\section*{The Gaspari--Gyorffy formula from one well and two states}

\subsection*{Conventions and the general statement}

I use Rydberg units, $\hbar^2/2m_e=1$, with energies in Ry and lengths in Bohr radii $a_0$. The electrons are independent, with no spin--orbit coupling and no magnetic field. Their potential is a muffin tin: a bounded spherical $V(r)$ inside each of a set of non-overlapping spheres, and zero between them. The sphere of the site under study has radius $a$, and a step of $V$ at $r=a$ counts as lying inside it. I measure the Fermi energy from the interstitial zero and require $E_F=\kappa^2>0$. Bloch states are normalised to one cell. Every density of states, including the total $N(0)$ at $E_F$, is per spin and per cell.

The rigid muffin-tin premise is that an atom displaced by $\mathbf u$ carries its potential along undeformed, so that the potential changes by $-\mathbf u\cdot\nabla V$. The Hopfield parameter of the site is
\begin{equation}
\eta=N(0)\,\Big\langle\!\Big\langle\sum_{\alpha=x,y,z}\big|\langle \mathbf k|\partial_\alpha V|\mathbf k'\rangle\big|^2\Big\rangle\!\Big\rangle ,
\label{eq:def}
\end{equation}
where the double bracket averages $\mathbf k$ and $\mathbf k'$ independently over the Fermi surface, weighted by the density of states.

I let each atom $\nu$ of the cell vibrate as an independent isotropic oscillator of mass $M_\nu$ and frequency $\omega_\nu$, so that its $\langle\omega^2\rangle$ is $\omega_\nu^2$. A mode contributes to the coupling constant $\lambda$ the amount $2N(0)/\hbar\omega_\nu$ times its mean squared electron--phonon matrix element. With the squared zero-point amplitude $\hbar/2M_\nu\omega_\nu$ per direction,
\begin{equation}
\lambda=\sum_\nu\frac{2}{\hbar\omega_\nu}\,\frac{\hbar}{2M_\nu\omega_\nu}\,\eta_\nu=\sum_\nu\frac{\eta_\nu}{M_\nu\omega_\nu^2}.
\label{eq:lambda}
\end{equation}

Let $R_l(r)$ be the regular radial solution at $E_F$ for the single sphere. I fix its normalisation and the phase shift $\delta_l$ by
\begin{equation}
R_l(r)=j_l(\kappa r)\cos\delta_l-y_l(\kappa r)\sin\delta_l ,\qquad r\ge a ,
\label{eq:outside}
\end{equation}
with spherical Bessel functions $j_0(t)=\sin t/t$, $y_0(t)=-\cos t/t$, and so on. The scattering states normalised to a delta function of energy are then $\sqrt{\kappa/\pi}\,R_lY_{lm}$. The single-scatterer density of states inside the sphere is therefore
\begin{equation}
N_l^{(1)}=(2l+1)\frac{\kappa}{\pi}\,Q_l ,\qquad Q_l=\int_0^aR_l^2\,r^2\,dr .
\label{eq:single}
\end{equation}
For $V=0$ the sum rule $\sum_l(2l+1)j_l^2=1$ turns $\sum_lN_l^{(1)}$ into the volume of the sphere times $\kappa/4\pi^2$, the free-electron density of states per spin and volume.

With $N_l$ the part of $N(0)$ that the crystal has inside the sphere with angular momentum $l$, the Gaspari--Gyorffy formula is
\begin{equation}
\eta_{\rm GG}=\frac{E_F}{\pi^2N(0)}\sum_{l\ge0}2(l+1)\sin^2(\delta_{l+1}-\delta_l)\,\frac{N_lN_{l+1}}{N_l^{(1)}N_{l+1}^{(1)}} .
\label{eq:GG}
\end{equation}
The spin convention matters here: doubling every density of states would leave the last fraction unchanged and halve the result.

\subsection*{One square well}

I take $V=-V_0$ for $r<a$, with $V_0>0$, so that $V'=V_0\,\delta(r-a)$. With the abbreviations
\begin{equation}
q=\sqrt{E_F+V_0},\qquad \xi=\kappa a,\qquad X=qa ,
\end{equation}
the inner solutions are $R_l=A_l\,j_l(qr)$. I keep two basis functions, each normalised in the sphere,
\begin{equation}
\varphi_s=\frac{j_0(qr)}{\sqrt{W_0}}\,Y_{00},\qquad \varphi_p=\frac{j_1(qr)}{\sqrt{W_1}}\,Y_{10} .
\end{equation}
The integrals $W_l=\int_0^aj_l^2(qr)\,r^2dr$ are
\begin{equation}
W_0=\frac{2X-\sin2X}{4q^3},\qquad
W_1=\frac1{q^3}\left(\frac X2+\frac{\sin2X}{4}-\frac{\sin^2X}{X}\right),
\label{eq:W}
\end{equation}
and $Q_l=A_l^2W_l$.

The operator is $\partial_\alpha V=V'\hat r_\alpha$. Its $x$ and $y$ components vanish in this basis, because both functions are symmetric about the $z$ axis. The diagonal elements of its $z$ component vanish by parity. Since $\langle Y_{00}|\hat r_z|Y_{10}\rangle=1/\sqrt3$, the remaining element is
\begin{equation}
g=\langle\varphi_s|\partial_zV|\varphi_p\rangle=\frac{V_0a^2\,j_0(X)\,j_1(X)}{\sqrt{3W_0W_1}} .
\label{eq:g}
\end{equation}

To relate $g$ to phase shifts I write $f_l(\delta)=j_l(\xi)\cos\delta-y_l(\xi)\sin\delta$. Both kinds of Bessel function obey $j_0'=-j_1$ and $j_1'+2j_1/t=j_0$. Continuity of $R_0$, $R_0'$, $R_1$ and $R_1'+2R_1/r$ at $r=a$ then gives
\begin{equation}
\begin{aligned}
A_0\,j_0(X)&=f_0(\delta_0), &\qquad qA_0\,j_1(X)&=\kappa f_1(\delta_0),\\
A_1\,j_1(X)&=f_1(\delta_1), &\qquad qA_1\,j_0(X)&=\kappa f_0(\delta_1).
\end{aligned}
\label{eq:match}
\end{equation}
Eliminating the amplitudes, I find
\begin{equation}
\begin{aligned}
\tan\delta_0&=\frac{\kappa j_0(X)j_1(\xi)-q\,j_1(X)j_0(\xi)}{\kappa j_0(X)y_1(\xi)-q\,j_1(X)y_0(\xi)},\\[4pt]
\tan\delta_1&=\frac{\kappa j_1(X)j_0(\xi)-q\,j_0(X)j_1(\xi)}{\kappa j_1(X)y_0(\xi)-q\,j_0(X)y_1(\xi)} .
\end{aligned}
\label{eq:phases}
\end{equation}
Adding $\pi$ to $\delta_l$ reverses the sign of $R_l$ and leaves \eqref{eq:GG} unchanged, so I take the principal value of the arctangent.

Now I evaluate the combination $f_0(\delta_0)f_1(\delta_1)-f_1(\delta_0)f_0(\delta_1)$ in two ways. From the definition of $f_l$ and the cross product $j_1y_0-j_0y_1=1/\xi^2$, it is $\sin(\delta_1-\delta_0)/\xi^2$. From \eqref{eq:match} it is $A_0A_1j_0(X)j_1(X)(1-q^2/\kappa^2)$, and $1-q^2/\kappa^2=-V_0/\kappa^2$. Equating the two gives
\begin{equation}
I_0\equiv\int_0^aR_0V'R_1\,r^2dr=V_0a^2A_0A_1\,j_0(X)\,j_1(X)=\sin(\delta_0-\delta_1).
\label{eq:I0}
\end{equation}
I have expanded nothing in $V_0$, so this holds at any depth.

\subsection*{Two states at the Fermi energy}

For the Fermi surface I take two flat sheets related by time reversal. Each carries half of $N(0)$. On each sheet the wave function inside the sphere is, up to a phase, one fixed function:
\begin{equation}
\psi_\pm=\sqrt{w_0}\,\varphi_s+e^{\pm i\theta}\sqrt{w_1}\,\varphi_p .
\label{eq:states}
\end{equation}
The positive weights $w_0$ and $w_1$ are the probabilities of finding the electron in the sphere with $l=0$ and $l=1$, and the remaining probability lies elsewhere in the cell. Hence $N_0=w_0N(0)$, $N_1=w_1N(0)$, and all higher $N_l$ are zero. The weights, the phase $\theta$ and $N(0)$ are the band-structure inputs of the model.

In the order $(+,-)$, the matrix of $\partial_zV$ between the two states is
\begin{equation}
G=2g\sqrt{w_0w_1}\begin{pmatrix}\cos\theta&e^{-i\theta}\\ e^{i\theta}&\cos\theta\end{pmatrix}.
\label{eq:G}
\end{equation}
The double average in \eqref{eq:def} is the mean of the four squared moduli, so
\begin{equation}
\eta=2N(0)\,w_0w_1\,g^2\,(1+\cos^2\theta).
\label{eq:etatheta}
\end{equation}

Suppose that the site is a centre of inversion and that the band is nondegenerate apart from spin. Inversion followed by complex conjugation preserves $\mathbf k$, so it maps $\psi_+$ onto itself up to a phase. It leaves the $s$ term unchanged, which fixes that phase to one, and it turns $e^{i\theta}$ in the $p$ term into $-e^{-i\theta}$. Therefore $\cos\theta=0$. The diagonal of $G$ vanishes, the coupling consists of scattering from one sheet to the other, and
\begin{equation}
\eta=2N(0)\,w_0w_1\,g^2=\frac23\,N(0)\,w_0w_1\,\frac{V_0^2a^4\,j_0^2(X)\,j_1^2(X)}{W_0W_1}.
\label{eq:direct}
\end{equation}
At such a site a single state would give $\eta=0$, because the diagonal of $G$ vanishes. A single basis function of definite $l$ would give $\eta=0$ by parity. Two states and two basis functions are thus the least that yields a coupling.

Equation \eqref{eq:direct} contains neither a phase shift nor a single-scatterer density of states. To bring them in I use \eqref{eq:single} and \eqref{eq:I0} in the forms
\begin{equation}
N_0^{(1)}N_1^{(1)}=\frac{3E_F}{\pi^2}A_0^2A_1^2W_0W_1,\qquad
g^2=\frac{\sin^2(\delta_1-\delta_0)}{3A_0^2A_1^2W_0W_1}.
\end{equation}
Eliminating the product $A_0^2A_1^2W_0W_1$ and inserting $w_l=N_l/N(0)$ gives
\begin{equation}
\eta=\frac{E_F}{\pi^2N(0)}\;2\sin^2(\delta_1-\delta_0)\,\frac{N_0N_1}{N_0^{(1)}N_1^{(1)}} .
\label{eq:result}
\end{equation}
This is the $l=0$ term of \eqref{eq:GG}. The other terms are zero in the model, so $\eta=\eta_{\rm GG}$ exactly. The factor $E_F/\pi^2$ and the $N_l^{(1)}$ together convert radial functions normalised as in \eqref{eq:outside} into functions normalised in the sphere.

\subsection*{Comparison with the general case}

For an arbitrary spherical well I define $H_l=-r^{-2}\partial_r\,r^2\partial_r+l(l+1)/r^2+V$ and $P_l=R_l'-lR_l/r$. Applying $\partial_r-l/r$ to $(H_l-E_F)R_l=0$ gives
\begin{equation}
(H_{l+1}-E_F)P_l=-V'R_l .
\end{equation}
I multiply by $r^2R_{l+1}$ and integrate by parts twice, which leaves a surface term just outside the sphere. There $P_l=-\kappa\,[\,j_{l+1}(\kappa r)\cos\delta_l-y_{l+1}(\kappa r)\sin\delta_l\,]$, and the Wronskian $j_ly_l'-j_l'y_l=1/t^2$ yields
\begin{equation}
I_l\equiv\int_0^aR_lV'R_{l+1}\,r^2dr=\Big[r^2\big(R_{l+1}P_l'-R_{l+1}'P_l\big)\Big]_{a^+}=\sin(\delta_l-\delta_{l+1}).
\label{eq:Il}
\end{equation}
For $l=0$ this agrees with \eqref{eq:I0}, including the sign.

For an arbitrary Fermi surface I expand $\psi_{\mathbf k}=\sum_Lc_L(\mathbf k)R_lY_L$ inside the sphere, with real harmonics and $L=(l,m)$. I define the matrix $\rho_{LL'}=N(0)\langle c_Lc_{L'}^*\rangle$ by a single Fermi-surface average. Time reversal makes it real and symmetric. If $D_\alpha$ is the matrix of $\partial_\alpha V$ between the functions $R_lY_L$, the definition \eqref{eq:def} becomes
\begin{equation}
\eta=\frac1{N(0)}\sum_\alpha\operatorname{tr}\,(\rho D_\alpha\rho D_\alpha).
\label{eq:trace}
\end{equation}
The vector $\hat{\mathbf r}$ connects $l$ with $l\pm1$. The addition theorem, with Legendre polynomials $\mathcal P_l$, gives the angular sum
\begin{equation}
\sum_{m,m',\alpha}\big|\langle Y_{lm}|\hat r_\alpha|Y_{l+1,m'}\rangle\big|^2
=\frac{(2l+1)(2l+3)}{2}\int_{-1}^1\mu\,\mathcal P_l\,\mathcal P_{l+1}\,d\mu=l+1 .
\label{eq:angular}
\end{equation}
I now add the premise of isotropy, $\rho_{LL'}=\rho_l\,\delta_{LL'}$. Then $N_l=(2l+1)\rho_lQ_l$, or $\rho_l=(\kappa/\pi)N_l/N_l^{(1)}$. The transitions $l\to l+1$ and $l+1\to l$ contribute equally to \eqref{eq:trace}, so
\begin{equation}
\eta=\frac1{N(0)}\sum_l2(l+1)\,\rho_l\,\rho_{l+1}\,I_l^2=\eta_{\rm GG}.
\end{equation}
Thus \eqref{eq:GG} follows from a rigid spherical potential, $E_F>0$ and an isotropic $\rho$.

My two-state model is not isotropic, since it occupies $p_z$ and leaves $p_x$ and $p_y$ empty. To find why it agrees, I evaluate \eqref{eq:trace} for any real symmetric $\rho$ confined to $s$ and $p$. In that space $D_\alpha$ connects $s$ with $p_\alpha$ through the element $I_0/\sqrt3$, and
\begin{equation}
\eta=\frac{2I_0^2}{3N(0)}\left[\rho_{ss}\sum_\alpha\rho_{\alpha\alpha}+\sum_\alpha\rho_{s\alpha}^2\right].
\label{eq:sp}
\end{equation}
The $p$ block enters through its trace, which is $N_1/Q_1$, so the first term equals $\eta_{\rm GG}$ however anisotropic that block is. The second term is an $s$--$p$ interference that \eqref{eq:GG} lacks. It vanishes at a centre of inversion, because inversion reverses the sign of $\rho_{s\alpha}$. Without that symmetry, the Cauchy--Schwarz inequality $\rho_{s\alpha}^2\le\rho_{ss}\rho_{\alpha\alpha}$ bounds every such $s$--$p$ model by
\begin{equation}
\eta_{\rm GG}\le\eta\le2\eta_{\rm GG}.
\end{equation}
The states \eqref{eq:states} have $\rho_{sz}^2=\rho_{ss}\rho_{zz}\cos^2\theta$. This reproduces \eqref{eq:etatheta}, and the model reaches both bounds.

For higher angular momenta inversion symmetry is not sufficient. To show this I repeat the two-state model with $\cos\theta=0$ and the harmonics $Y_{l0}$ and $Y_{l+1,0}$. The squared angular element is $(l+1)^2/[(2l+1)(2l+3)]$, so that
\begin{equation}
g^2=(l+1)^2\,\frac{E_F}{\pi^2}\,\frac{I_l^2}{N_l^{(1)}N_{l+1}^{(1)}},\qquad
\eta=\frac{2N_lN_{l+1}}{N(0)}\,g^2=(l+1)\,\eta_{\rm GG}.
\end{equation}
A pure $p_z$--$d_{z^2}$ pair therefore has twice the Gaspari--Gyorffy value. Among these pairs, $s$--$p$ is the one that reproduces the formula.

\subsection*{Numbers for a model nitride}

I apply the $s$--$p$ model to a conducting nitride with one nitrogen site and one metal site per cell, both centres of inversion. I assume $E_F=0.8$ Ry and $N(0)=5$ states per Ry, spin and cell. The nitrogen mass is 14 amu, and I assume a metal mass of 48 amu. All entries of the following table are assumed as well, so the results belong to the model and to no particular compound.

\begin{center}
\begin{tabular}{lcc}
\hline
Assumed parameter & nitrogen & metal\\
\hline
$a$ ($a_0$) & 1.8 & 2.0\\
$V_0$ (Ry) & 1.2 & 0.4\\
$w_0$ & 0.1 & 0.2\\
$w_1$ & 0.3 & 0.2\\
$\hbar\omega$ (meV) & 60 & 25\\
\hline
\end{tabular}
\end{center}

These weights leave a probability of 0.20 in the interstitial region. I compute $\eta$ along two routes. The direct route uses \eqref{eq:W}, \eqref{eq:g} and \eqref{eq:direct}. The scattering route takes the phase shifts from \eqref{eq:phases}, the amplitudes from \eqref{eq:match} and the $N_l^{(1)}$ from \eqref{eq:single}, and inserts them in \eqref{eq:GG}.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & nitrogen & metal\\
\hline
$g$ (Ry$/a_0$) & 0.4908 & 0.2278\\
$\eta$, direct (Ry$/a_0^2$) & 0.07225 & 0.02075\\
\hline
$\delta_0$ (rad) & 1.1264 & 0.5005\\
$\delta_1$ (rad) & 0.4711 & 0.1596\\
$V_0a^2R_0(a)R_1(a)$ & 0.6094 & 0.3344\\
$\sin(\delta_0-\delta_1)$ & 0.6094 & 0.3344\\
$N_0$ (1/Ry) & 0.500 & 1.00\\
$N_1$ (1/Ry) & 1.50 & 1.00\\
$N_0^{(1)}$ (1/Ry) & 0.1868 & 0.3702\\
$N_1^{(1)}$ (1/Ry) & 0.6689 & 0.4719\\
$\eta_{\rm GG}$ (Ry$/a_0^2$) & 0.07225 & 0.02075\\
\hline
$\eta$ (eV/\AA$^2$) & 3.51 & 1.01\\
$M\omega^2$ (eV/\AA$^2$) & 12.1 & 7.18\\
$\eta/M\omega^2$ & 0.291 & 0.140\\
\hline
\end{tabular}
\end{center}

The two routes agree on both sites, and \eqref{eq:lambda} gives $\lambda=0.432$. The nitrogen site has 3.48 times the Hopfield parameter of the metal site and 1.68 times its stiffness, so it supplies the larger share of $\lambda$.

The closed form also shows that a deeper well need not couple more strongly. At $X=\pi$ the function $j_0(X)$ vanishes, and with it $g$. For the nitrogen sphere this happens at $V_0=(\pi/a)^2-E_F=2.25$ Ry, which is deeper than the well in the table. There \eqref{eq:phases} reduces to $\tan\delta_0=\tan\delta_1=-\tan\xi$, so that $\sin^2\delta_0=\sin^2\delta_1=0.998$. Both channels scatter close to the unitarity limit $\sin^2\delta_l=1$, yet $\eta=0$. In \eqref{eq:direct} the zero arises because the $s$ function has a node at the step, where the force acts. In \eqref{eq:GG} the same zero arises because the two phase shifts coincide.

Compared with the scattering strengths $\sin^2\delta_0$ and $\sin^2\delta_1$ of the nitrogen sphere, its Hopfield parameter depends quite differently on the depth of the well. The figure shows all three against $V_0$, with $\eta$ magnified tenfold, at fixed $a=1.8\,a_0$, $E_F=0.8$ Ry, $N(0)=5$ per Ry, $w_0=0.1$ and $w_1=0.3$. The coupling passes through a maximum near the depth in the table, falls to zero at $V_0=2.25$ Ry, where both channels are almost at the unitarity limit, and rises again beyond it.

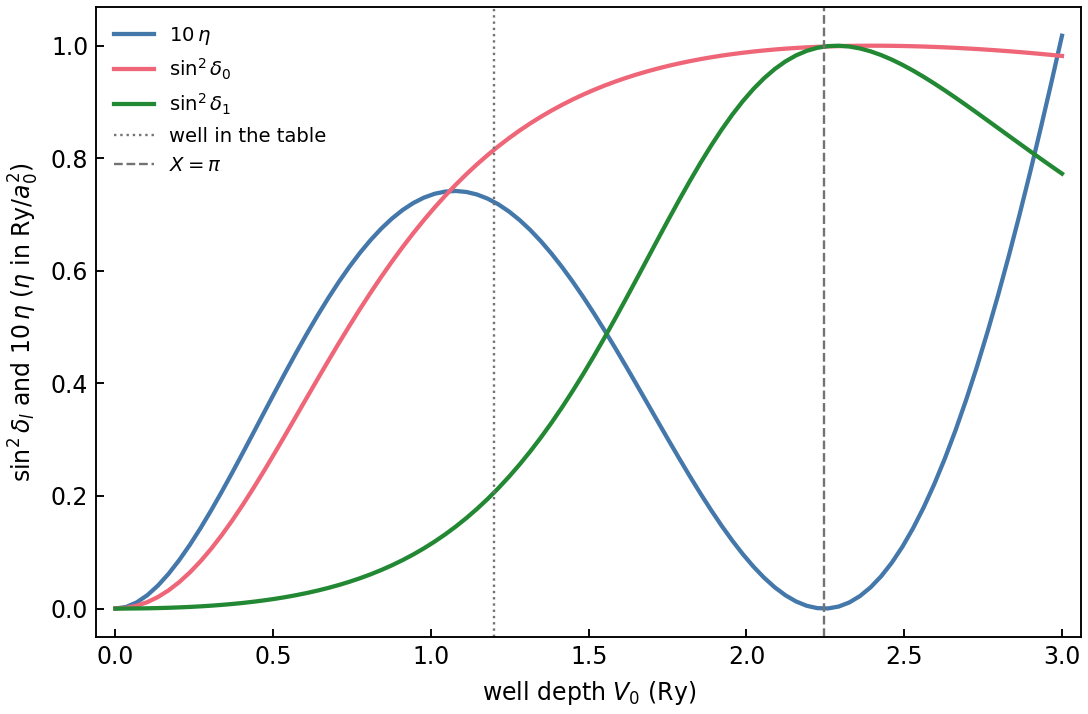

